## Question

A flat interface separates two fluid phases $\alpha$ and $\beta$ in equilibrium. Guggenheim treats the interfacial region as a layer of finite thickness $\tau$.

(a) Derive $d\gamma=-s\,dT+\tau\,dp-\sum_i\Gamma_i\,d\mu_i$ for the layer.

(b) Show that the value of $d\gamma$ does not depend on the choice of $\tau$, and that the equation is equivalent to the Gibbs adsorption equation.

(c) For a binary liquid whose vapour has negligible density, find the coefficient $\Gamma_2^{(1)}$ in $d\gamma=-\Gamma_2^{(1)}d\mu_2$ at constant temperature.

(d) Derive the relations between the Guggenheim–Adam adsorptions $\Gamma_2^{(1)}$, $\Gamma_1^{(2)}$, $\Gamma_2^{(N)}$ and $\Gamma_2^{(V)}$.

(e) Evaluate them for a model liquid Ag–Cu alloy at 1373 K.

## Premises and conventions

1. The interface is normal to $z$, with $\alpha$ at low $z$ and $\beta$ at high $z$. No external field acts. At equilibrium $T$ and every $\mu_i$ are uniform, and so is the pressure $p$ normal to the interface.
2. The layer lies between the planes $z_\alpha$ and $z_\beta$, with $\tau=z_\beta-z_\alpha$. Each plane lies in homogeneous bulk phase, so that the whole inhomogeneous region is enclosed.
3. The layer has area $A$, volume $V^s=\tau A$, energy $U^s$, entropy $S^s$ and amounts $n_i^s$. At fixed intensive state and fixed bounding planes, all of these are proportional to $A$.
4. $s=S^s/A$ and $\Gamma_i=n_i^s/A$ are the **total** entropy and amounts in the layer per area. Excess quantities carry a superscript.
5. In the bulk phases $\sigma^\alpha,\sigma^\beta$ are entropies per volume and $c_i^\alpha,c_i^\beta$ are amounts per volume.

## Solution (a): the layer equation

**Work.** Let $p_T(z)$ be the pressure parallel to the interface. In the homogeneous fluids $p_T=p$. The surface tension is defined by

$$\gamma=\int_{z_\alpha}^{z_\beta}\left[p-p_T(z)\right]dz .$$

The integrand vanishes in the bulk, so $\gamma$ does not depend on where in the bulk the bounding planes lie.

If the area grows by $dA$ at fixed $\tau$, the side walls move against $p_T$, and the work done on the layer is

$$-dA\int_{z_\alpha}^{z_\beta}p_T\,dz=-(p\tau-\gamma)\,dA .$$

If the thickness grows by $d\tau$ at fixed $A$, the work done on the layer is $-pA\,d\tau$. The sum is

$$-p(\tau\,dA+A\,d\tau)+\gamma\,dA=-p\,dV^s+\gamma\,dA. \tag{1}$$

**Energy.** With reversible heat and exchange of matter added,

$$dU^s=T\,dS^s-p\,dV^s+\gamma\,dA+\sum_i\mu_i\,dn_i^s. \tag{2}$$

This also covers a displacement of a bounding plane within a bulk phase. The displacement adds homogeneous fluid of energy density $T\sigma-p+\sum_i\mu_ic_i$, and the added energy is therefore $T\,dS^s-p\,dV^s+\sum_i\mu_i\,dn_i^s$ at constant $A$.

**Integration.** Let the area grow from zero to $A$ at fixed $T$, $p$, $\mu_i$ and fixed bounding planes. Then $\gamma$ is fixed too, and by premise 3 all extensive quantities grow in proportion to the area. Equation (2) integrates to

$$U^s=TS^s-pV^s+\gamma A+\sum_i\mu_in_i^s. \tag{3}$$

**Comparison.** The differential of (3) is

$$dU^s=T\,dS^s+S^s\,dT-p\,dV^s-V^s\,dp+\gamma\,dA+A\,d\gamma+\sum_i\left(\mu_i\,dn_i^s+n_i^s\,d\mu_i\right).$$

Subtraction of (2) leaves

$$0=S^s\,dT-V^s\,dp+A\,d\gamma+\sum_in_i^s\,d\mu_i .$$

Division by $A$ gives the required result:

$$\boxed{d\gamma=-s\,dT+\tau\,dp-\sum_i\Gamma_i\,d\mu_i} \tag{4}$$

## Solution (b): free choice of $\tau$ and the Gibbs form

The differentials in (4) are not all independent, because each bulk phase obeys its own Gibbs–Duhem equation. Per unit volume these are

$$dp=\sigma^\alpha dT+\sum_ic_i^\alpha d\mu_i,\qquad dp=\sigma^\beta dT+\sum_ic_i^\beta d\mu_i. \tag{5}$$

**Change of thickness.** Move the plane $z_\alpha$ outward by $\delta$ into phase $\alpha$. Then $\tau$ grows by $\delta$, $s$ by $\delta\sigma^\alpha$ and $\Gamma_i$ by $\delta c_i^\alpha$. The right side of (4) changes by

$$\delta\left(-\sigma^\alpha dT+dp-\sum_ic_i^\alpha d\mu_i\right)=0,$$

by the first of equations (5). The second gives the same result for a displacement of $z_\beta$ in phase $\beta$. Hence every $\tau$ that encloses the inhomogeneity yields the same $d\gamma$, although $s$ and the $\Gamma_i$ depend on $\tau$.

**Gibbs form.** Place a dividing plane at $z_0$ inside the layer and write $\tau=\tau^\alpha+\tau^\beta$, with $\tau^\alpha=z_0-z_\alpha$ and $\tau^\beta=z_\beta-z_0$. Replace $\tau^\alpha dp$ by means of the first equation (5) and $\tau^\beta dp$ by means of the second:

$$\tau\,dp=(\tau^\alpha\sigma^\alpha+\tau^\beta\sigma^\beta)\,dT+\sum_i(\tau^\alpha c_i^\alpha+\tau^\beta c_i^\beta)\,d\mu_i .$$

Insertion into (4) gives

$$d\gamma=-s^G\,dT-\sum_i\Gamma_i^G\,d\mu_i, \tag{6}$$

$$s^G=s-\tau^\alpha\sigma^\alpha-\tau^\beta\sigma^\beta,\qquad \Gamma_i^G=\Gamma_i-\tau^\alpha c_i^\alpha-\tau^\beta c_i^\beta. \tag{7}$$

Since $\Gamma_i$ is the integral of the local concentration $c_i(z)$ over the layer,

$$\Gamma_i^G=\int_{z_\alpha}^{z_0}\left[c_i(z)-c_i^\alpha\right]dz+\int_{z_0}^{z_\beta}\left[c_i(z)-c_i^\beta\right]dz .$$

This is the Gibbs surface excess: the actual content minus that of two bulk phases continued unchanged up to $z_0$. Equation (6) is therefore the Gibbs adsorption equation. Each substitution can be reversed, so (4) and (6) are equivalent when (5) holds.

**Change of dividing plane.** If $z_0$ moves by $\delta$ towards $\beta$, then $s^G$ changes by $-\delta(\sigma^\alpha-\sigma^\beta)$ and $\Gamma_i^G$ by $-\delta(c_i^\alpha-c_i^\beta)$. The right side of (6) changes by

$$\delta\left[(\sigma^\alpha-\sigma^\beta)\,dT+\sum_i(c_i^\alpha-c_i^\beta)\,d\mu_i\right]=\delta\,(dp-dp)=0 .$$

The individual excesses thus depend on the position of the dividing plane, while $d\gamma$ does not. This freedom is what the conventions in part (d) use.

## Solution (c): binary liquid with negligible vapour

Let $\alpha$ be a liquid of components 1 and 2 with mole fractions $x_1,x_2>0$ and $x_1+x_2=1$. Let $V$ be its mean molar volume, so that $c_i^\alpha=x_i/V$. Negligible vapour means that $c_1^\beta$ and $c_2^\beta$ are set to zero. The temperature is constant.

The vapour equation in (5) then gives $dp=0$. The liquid equation becomes

$$x_1\,d\mu_1+x_2\,d\mu_2=0,\qquad d\mu_1=-\frac{x_2}{x_1}\,d\mu_2. \tag{8}$$

With $dT=dp=0$, equation (4) reads

$$d\gamma=-\Gamma_1\,d\mu_1-\Gamma_2\,d\mu_2=-\left(\Gamma_2-\frac{x_2}{x_1}\Gamma_1\right)d\mu_2 .$$

Hence

$$\boxed{\Gamma_2^{(1)}=\Gamma_2-\frac{x_2}{x_1}\Gamma_1,\qquad \left(\frac{\partial\gamma}{\partial\mu_2}\right)_T=-\Gamma_2^{(1)}} \tag{9}$$

The subtracted term is the amount of component 2 in a portion of bulk liquid that contains as much of component 1 as the layer does.

## Solution (d): the Guggenheim–Adam conventions

**One family of adsorptions.** Subtract from the layer a portion of bulk liquid with total amount $\nu$ per area:

$$\Gamma_i'=\Gamma_i-\nu x_i. \tag{10}$$

A thicker layer on the liquid side and a shifted dividing plane both change the adsorptions in this way. With $c_i^\beta=0$, equation (7) is itself of the form (10), with $\nu=\tau^\alpha/V$. The combination

$$D=x_1\Gamma_2-x_2\Gamma_1 \tag{11}$$

is the same for all members of the family, since

$$x_1(\Gamma_2-\nu x_2)-x_2(\Gamma_1-\nu x_1)=D .$$

**General convention.** A convention fixes $\nu$ through a condition with weights $w_1,w_2$:

$$w_1\Gamma_1'+w_2\Gamma_2'=0 .$$

Put $\bar w=w_1x_1+w_2x_2$, with $\bar w\neq0$. Then $\nu=(w_1\Gamma_1+w_2\Gamma_2)/\bar w$, and

$$\Gamma_2'=\frac{(\bar w-w_2x_2)\Gamma_2-w_1x_2\Gamma_1}{\bar w}=\frac{w_1(x_1\Gamma_2-x_2\Gamma_1)}{\bar w}=\frac{w_1}{\bar w}D. \tag{12}$$

Exchange of the labels 1 and 2 reverses the sign of $D$ and gives

$$\Gamma_1'=-\frac{w_2}{\bar w}D. \tag{13}$$

**The four cases.** Let $V_1,V_2$ be the partial molar volumes in the bulk liquid, both positive, so that $V=x_1V_1+x_2V_2$.

| Convention | Condition | $w_1,\ w_2$ | $\bar w$ | Result |
|---|---|---|---|---|
| (1) | $\Gamma_1'=0$ | $1,\ 0$ | $x_1$ | $\Gamma_2^{(1)}=D/x_1$ |
| (2) | $\Gamma_2'=0$ | $0,\ 1$ | $x_2$ | $\Gamma_1^{(2)}=-D/x_2$ |
| (N) | $\Gamma_1'+\Gamma_2'=0$ | $1,\ 1$ | $1$ | $\Gamma_2^{(N)}=D$ |
| (V) | $V_1\Gamma_1'+V_2\Gamma_2'=0$ | $V_1,\ V_2$ | $V$ | $\Gamma_2^{(V)}=V_1D/V$ |

In convention (N) the subtracted liquid contains the same total amount as the layer. In convention (V) it has the volume $V_1\Gamma_1+V_2\Gamma_2$ per area, which the contents of the layer would occupy at their bulk partial molar volumes. Elimination of $D$ gives

$$\boxed{x_1\Gamma_2^{(1)}=-x_2\Gamma_1^{(2)}=\Gamma_2^{(N)}=\frac{V}{V_1}\,\Gamma_2^{(V)}} \tag{14}$$

**Check against the adsorption equation.** In convention (V), $\Gamma_1^{(V)}=-(V_2/V_1)\Gamma_2^{(V)}$. Together with (8) this gives

$$d\gamma=-\Gamma_2^{(V)}\left(d\mu_2-\frac{V_2}{V_1}d\mu_1\right)=-\Gamma_2^{(V)}\,\frac{V}{x_1V_1}\,d\mu_2=-\Gamma_2^{(1)}\,d\mu_2,$$

in agreement with (9).

**Consequences.** $\Gamma_2^{(1)}$, $\Gamma_2^{(N)}$ and $\Gamma_2^{(V)}$ have the same sign, and $\Gamma_1^{(2)}$ has the opposite sign. For $x_2\to0$ the ratios $\Gamma_2^{(N)}/\Gamma_2^{(1)}=x_1$ and $\Gamma_2^{(V)}/\Gamma_2^{(1)}=x_1V_1/V$ both tend to 1.

## Solution (e): model liquid Ag–Cu alloy

**Model.** Component 1 is Cu and component 2 is Ag, with $x_2=$ 0.3 and $T=$ 1373 K. The vapour density is set to zero. The bulk liquid is assumed to mix ideally and to be uniform up to a single outermost atomic layer. That monolayer has mole fractions $y_i$, is assumed to mix ideally, and has an assumed common molar area $a=$ 40000 m²/mol for both components. The other parameters are also assumed:

- surface tensions of the pure liquids: $\gamma_1=$ 1.3 J/m² and $\gamma_2=$ 0.9 J/m²;
- partial molar volumes: $V_1=$ 8 cm³/mol and $V_2=$ 12 cm³/mol.

**Composition of the monolayer.** For the monolayer, (2) gives

$$d(U^s-TS^s+pV^s-\gamma A)=-S^s\,dT+V^s\,dp-A\,d\gamma+\sum_i\mu_i\,dn_i^s .$$

Equality of the mixed derivatives, with $A=a(n_1^s+n_2^s)$, requires $\partial\mu_i/\partial\gamma=-a$. With ideal mixing, and with $g_i$ and $\mu_i^\circ$ constant at constant $T$ and $p$, the monolayer and the bulk liquid are in equilibrium when

$$g_i+RT\ln y_i-a\gamma=\mu_i^\circ+RT\ln x_i .$$

For pure $i$ this reduces to $g_i-\mu_i^\circ=a\gamma_i$. Therefore

$$y_i=x_i\exp\frac{a(\gamma-\gamma_i)}{RT}.$$

The condition $y_1+y_2=1$ fixes $\gamma$. With $q=\exp[a(\gamma_1-\gamma_2)/RT]$ and $Q=1+(q-1)x_2$,

$$\gamma=\gamma_1-\frac{RT}{a}\ln Q,\qquad y_1=\frac{x_1}{Q},\qquad y_2=\frac{q\,x_2}{Q}. \tag{15}$$

The numbers are $q=$ 4.06, $Q=$ 1.92, $y_2=$ 0.635 and $\gamma=$ 1.11 J/m². The monolayer of the model is richer in Ag than the bulk liquid.

**Two choices of layer.** Layer I is the monolayer alone, for which $\Gamma_i=y_i/a$. Layer II also includes a slab of bulk liquid of thickness $t=$ 1 nm, for which $\Gamma_i=y_i/a+t\,x_i/V$ with $V=$ 9.20 cm³/mol. The adsorptions follow from the condition of each convention, applied to each layer separately. All entries are in mol/m².

| Quantity | Layer I | Layer II |
|---|---|---|
| $\Gamma_1$ (Cu) | 9.12 × 10⁻⁶ | 8.52 × 10⁻⁵ |
| $\Gamma_2$ (Ag) | 1.59 × 10⁻⁵ | 4.85 × 10⁻⁵ |
| $\Gamma_2^{(1)}$ | 1.20 × 10⁻⁵ | 1.20 × 10⁻⁵ |
| $\Gamma_1^{(2)}$ | −2.79 × 10⁻⁵ | −2.79 × 10⁻⁵ |
| $\Gamma_2^{(N)}$ | 8.38 × 10⁻⁶ | 8.38 × 10⁻⁶ |
| $\Gamma_2^{(V)}$ | 7.29 × 10⁻⁶ | 7.29 × 10⁻⁶ |

The total amounts differ between the two layers, while the four relative adsorptions agree, as part (d) requires.

The relations (14) between the conventions are illustrated by $\Gamma_2^{(1)}$, $\Gamma_2^{(N)}$ and $\Gamma_2^{(V)}$ of the model alloy, plotted against $x_2$ at $T=$ 1373 K with the other model parameters unchanged. The three curves merge as $x_2\to0$. Towards pure Ag, $\Gamma_2^{(N)}$ and $\Gamma_2^{(V)}$ fall to zero, while $\Gamma_2^{(1)}$ continues to rise.

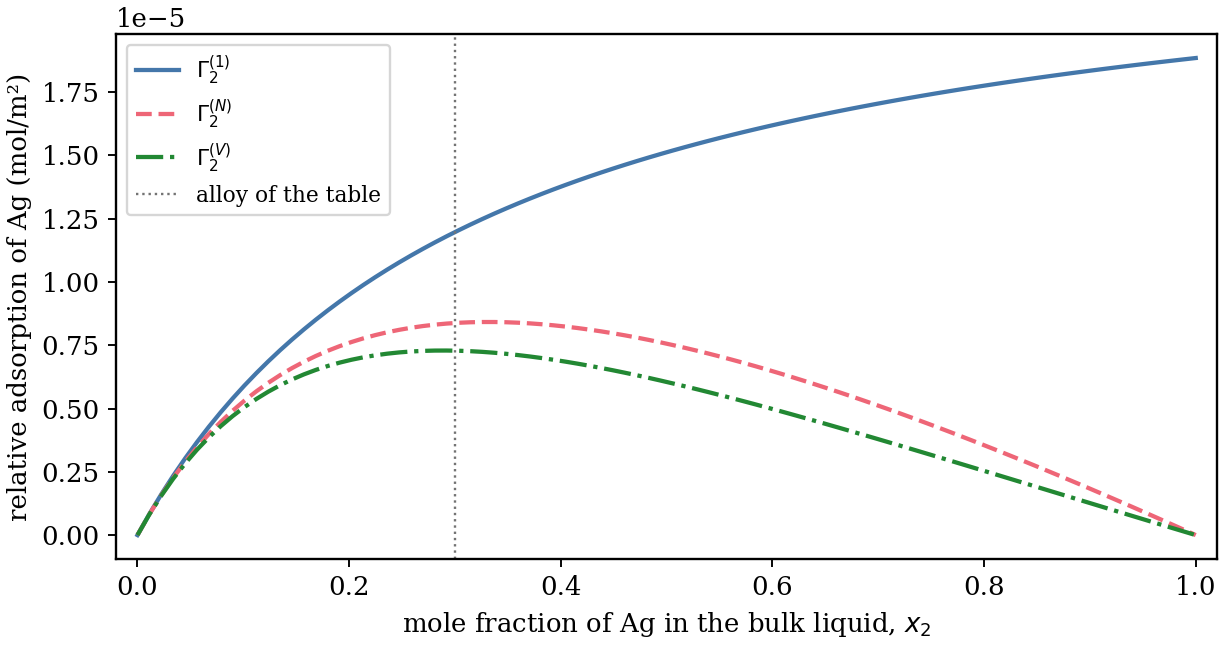

**Check by the slope of the surface tension.** Ideal bulk mixing gives $d\mu_2=RT\,dx_2/x_2$ at constant $T$ and $p$. From (15),

$$-\frac{x_2}{RT}\frac{d\gamma}{dx_2}=\frac{x_2(q-1)}{aQ}=\frac1a\left(y_2-\frac{x_2}{x_1}y_1\right)=\Gamma_2^{(1)} .$$

The slope is $d\gamma/dx_2=$ −0.455 J/m² per unit mole fraction, and it returns $\Gamma_2^{(1)}=$ 1.20 × 10⁻⁵ mol/m², the value in the table.

**Answer.** For the model alloy $\Gamma_2^{(1)}=$ 1.20 × 10⁻⁵ mol/m², and the common value of the four members of (14) is 8.38 × 10⁻⁶ mol/m².